# Sweep-rate law for the hysteresis of a single border-trap level

I consider one electron trap in the gate oxide, exchanging electrons with the transistor channel. The gate voltage relative to the channel is $V$, the elementary charge is $q>0$, and $u=V-V_0$, where $V_0$ is the voltage at which capture and emission are equally fast. The rates are

$$k_c(u)=\frac{e^{u/v_c}}{t_0},\qquad k_e(u)=\frac{e^{-u/v_e}}{t_0},\qquad v_c,\,v_e,\,t_0>0 .$$

The ramp rate $r>0$ is the magnitude of $dV/dt$ on both branches. The upward branch starts at $u_s<0$ with the trap empty. The downward branch starts at $u_m>0$ with the trap filled. By the hysteresis $H$ of the level I mean the most probable capture voltage on the way up minus the most probable emission voltage on the way down. It is a width in the occupancy loop of the trap, measured along the gate-voltage axis; it is not the threshold shift that the trapped charge causes.

## Problem 1. What fixes the two voltage scales?

The oxide is uniform, of thickness $d$, and the trap sits at distance $x$ from the channel. The channel charge is a sheet at the oxide surface, and its surface potential relative to its Fermi level stays fixed, so each increment of $V$ falls across the oxide. Relate $v_c$ and $v_e$ to the temperature $T$.

**Solution.** With the oxide charge unchanged, an increment of $V$ adds a uniform field. The potential at the trap relative to the channel therefore rises by the fraction $\eta=x/d$ of the increment, and the permittivity drops out. The electron level falls by $q\eta u$ relative to the channel Fermi level as $V$ goes from $V_0$ to $V_0+u$.

At a held voltage the stationary occupancy must be the thermal one. Any degeneracy factor is absorbed in $V_0$, where the occupancy is one half:

$$\frac{k_c}{k_c+k_e}=\frac{1}{1+e^{-u/v_T}},\qquad v_T=\frac{k_BT}{q\eta}.$$

This requires $k_c/k_e=e^{u/v_T}$, and hence

$$\frac1{v_c}+\frac1{v_e}=\frac1{v_T}.$$

I write $v_c=v_T/\theta$ and $v_e=v_T/(1-\theta)$ with $0<\theta<1$. The number $\theta$ says how the voltage dependence is shared between capture and emission.

## Problem 2. At which voltage is capture most probable?

Find the maximum of the probability density, per unit voltage, of the first capture on the upward ramp.

**Solution.** During a step $du$ the ramp spends the time $du/r$, so an empty trap captures with probability $k_c\,du/r$. The probability that no capture has happened between $u_s$ and $u$ is

$$S_c(u)=\exp\left[-\int_{u_s}^{u}\frac{k_c(y)}{r}\,dy\right]
=\exp\left[-\epsilon_c\left(e^{u/v_c}-e^{u_s/v_c}\right)\right],\qquad \epsilon_c=\frac{v_c}{r t_0}.$$

The density of first captures is $p_c=(k_c/r)\,S_c$. Its logarithm has the derivative

$$\frac{d\ln p_c}{du}=\frac1{v_c}-\frac{k_c(u)}{r}.$$

Since $k_c$ grows with $u$, this derivative changes sign once, from plus to minus. The maximum lies where $k_c=r/v_c$:

$$u_c=v_c\ln\frac{r t_0}{v_c}.$$

The starting voltage multiplies $p_c$ by a constant and leaves $u_c$ unchanged, as long as $u_c$ lies inside the ramp.

## Problem 3. Add the downward branch and form the hysteresis

**Solution.** Now the voltage falls from $u_m$, and a filled trap survives down to $u$ with probability

$$S_e(u)=\exp\left[-\int_u^{u_m}\frac{k_e(y)}{r}\,dy\right]
=\exp\left[-\epsilon_e\left(e^{-u/v_e}-e^{-u_m/v_e}\right)\right],\qquad \epsilon_e=\frac{v_e}{r t_0}.$$

The density of first emissions is $p_e=(k_e/r)\,S_e$, and

$$\frac{d\ln p_e}{du}=-\frac1{v_e}+\frac{k_e(u)}{r}.$$

It vanishes at $k_e=r/v_e$, which gives

$$u_e=-v_e\ln\frac{r t_0}{v_e}.$$

The difference of the two voltages is

$$\boxed{H=u_c-u_e=v_c\ln\frac{r t_0}{v_c}+v_e\ln\frac{r t_0}{v_e}}$$

So far this concerns first events. It describes the occupancy loop if the first event is also the lasting one, which I check next.

## Problem 4. Why must the ramp be fast?

Bound the probability that the upward ramp does anything other than make one lasting capture at $u>0$.

**Solution.** There are three ways to fail.

1. The first capture comes before $u=0$, where emission is the faster process. Its probability is $1-\exp[-\epsilon_c(1-e^{u_s/v_c})]<\epsilon_c$.
2. The trap captures at some $u_1>0$ and emits again before the ramp ends. Given the capture, this has a probability below
$$\int_0^\infty\frac{k_e(y)}{r}\,dy=\epsilon_e .$$
3. The trap is still empty at the end of the ramp, with probability $S_c(u_m)$.

The total failure probability is therefore below $\epsilon_c+\epsilon_e+S_c(u_m)$. On the downward ramp the roles are exchanged, and the bound is $\epsilon_c+\epsilon_e+S_e(u_s)$.

The conditions for the boxed law to describe the loop are thus $r\gg v_c/t_0$ and $r\gg v_e/t_0$, together with a voltage window wide enough to make both end terms small. The first two conditions also make both logarithms positive, so that $u_e<0<u_c$.

## Problem 5. How does the loop widen with ramp rate, and what does averaging change?

**Solution.** Differentiating the boxed law at fixed temperature gives

$$\frac{dH}{d\ln r}=v_c+v_e=\frac{v_T}{\theta(1-\theta)} .$$

The identity

$$\frac1{\theta(1-\theta)}-4=\frac{(1-2\theta)^2}{\theta(1-\theta)}\ge0$$

shows that the slope is at least $4v_T=4k_BT/(q\eta)$, with equality at $\theta=1/2$.

For the mean switching voltages I let the ramps extend far to both sides. Then $S_c=e^{-z}$ with $z=\epsilon_c e^{u/v_c}$, so $z$ has the density $e^{-z}$ on $z>0$. With

$$\int_0^\infty e^{-z}\ln z\,dz=-\gamma ,$$

where $\gamma$ is Euler's constant, the mean first-capture voltage is $\langle u\rangle_c=v_c[\ln(rt_0/v_c)-\gamma]$. In the same way $\langle u\rangle_e=-v_e[\ln(rt_0/v_e)-\gamma]$. The distance between the means is

$$\bar H=H-\gamma\,(v_c+v_e).$$

It is narrower than $H$ and has the same slope in $\ln r$. When I compare a loop with the law, I therefore have to state whether I took the peaks or the means of the switching voltages.

## Problem 6. Read the trap parameters back from the loop

The peak voltages $V_0+u_c$ and $V_0+u_e$ are known at several ramp rates. Find $v_c$, $v_e$, $t_0$ and the trap depth.

**Solution.** The unknown $V_0$ drops out of the slopes:

$$v_c=\frac{d(V_0+u_c)}{d\ln r},\qquad v_e=-\frac{d(V_0+u_e)}{d\ln r}.$$

Solving the boxed law for $t_0$ gives

$$t_0=\left(\frac{v_c}{r}\right)^{\frac{v_c}{v_c+v_e}}\left(\frac{v_e}{r}\right)^{\frac{v_e}{v_c+v_e}}\exp\left(\frac{H}{v_c+v_e}\right).$$

Problem 1 then gives the depth from the same two slopes:

$$x=d\,\frac{k_BT}{q}\left(\frac1{v_c}+\frac1{v_e}\right).$$

The depth follows from the two branches separately; the slope of $H$ alone supplies the sum $v_c+v_e$ and leaves $\theta$ open.

## Problem 7. A black phosphorus transistor with an Al₂O₃ gate oxide

I apply the law to a model transistor at 300 K whose channel and oxide obey the premises of Problem 1. The assumed parameters are an oxide thickness of 20 nm, a trap depth of 4 nm from the black phosphorus, a sharing number $\theta=$ 0.4, and a time $t_0$ of 100 s. The ramps run between $u=-$4 V and $u=+$4 V. Find the loop at ramp rates of 1, 3 and 10 V/s, and check that the ramps are fast enough.

**Solution.** The lever arm is $\eta=$ 0.200, so $v_T$ is 0.129 V. The two scales are

- $v_c=v_T/\theta$: 0.323 V,
- $v_e=v_T/(1-\theta)$: 0.215 V.

The ramp rates to be exceeded are $v_c/t_0$, which is 3.23 mV/s, and $v_e/t_0$, which is 2.15 mV/s. The results are:

| $r$ (V/s) | $u_c$ (V) | $u_e$ (V) | $H$ (V) | $\epsilon_c+\epsilon_e$ |
|---|---|---|---|---|
| 1 | 1.85 | −1.32 | 3.18 | 0.00539 |
| 3 | 2.21 | −1.56 | 3.77 | 0.00180 |
| 10 | 2.60 | −1.82 | 4.42 | 5.39 × 10⁻⁴ |

All peaks lie inside the window. The end terms are largest at the fastest ramp. There $S_c(u_m)=e^{-A}$ with $A=$ 76.8, and $S_e(u_s)=e^{-B}$ with $B=$ 2.49 × 10⁴, so both are far below the last column.

As a check on the neglect of reverse events, I integrate the two-way rate equation for the occupancy $f$,

$$r\,\frac{df}{du}=k_c(1-f)-k_e f,\qquad f(u_s)=0,$$

up to $u=u_c$ at the slowest of the three ramps. It gives $f=$ 0.6321, while the first-capture probability $1-S_c(u_c)$ is 0.6321. The difference stays below $\epsilon_c+\epsilon_e$, as Problem 4 requires.

The plot below shows the occupancy loop with reverse events neglected, $1-S_c$ on the way up and $S_e$ on the way down, at 1 and 10 V/s, with $T=$ 300 K, $d=$ 20 nm, $x=$ 4 nm, $\theta=$ 0.4 and $t_0=$ 100 s held fixed. The faster ramp shifts capture to higher and emission to lower voltage, so the loop opens on both sides, more on the capture side. The vertical lines mark the most probable switching voltages at the slower of these ramps; their distance is $H=$ 3.18 V.

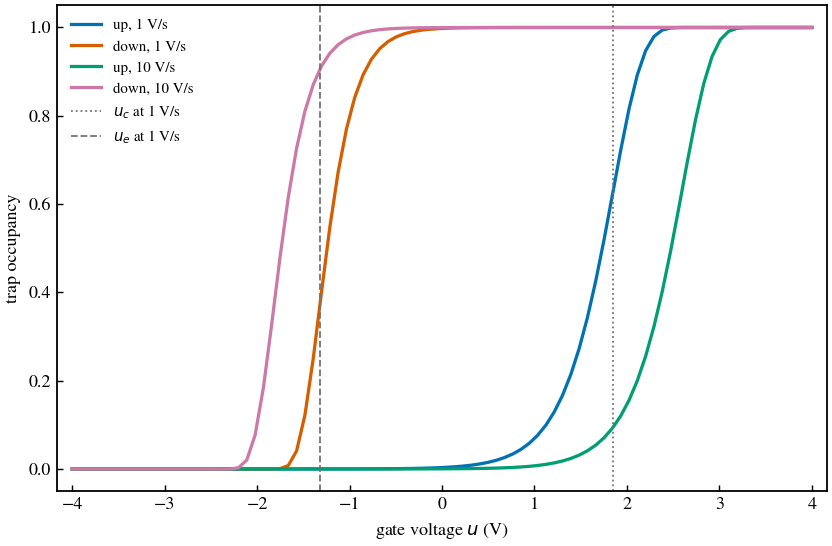

From the slowest to the fastest ramp the loop widens by 1.24 V, which equals $(v_c+v_e)\ln(r_3/r_1)$, with $r_1$ and $r_3$ the slowest and fastest rates. The distance between the mean switching voltages at the slowest ramp is 2.87 V, compared with 3.18 V between the peaks. Feeding the tabulated branch slopes into Problem 6 returns a depth of 4 nm, the value put in. These voltages belong to the model with its assumed parameters.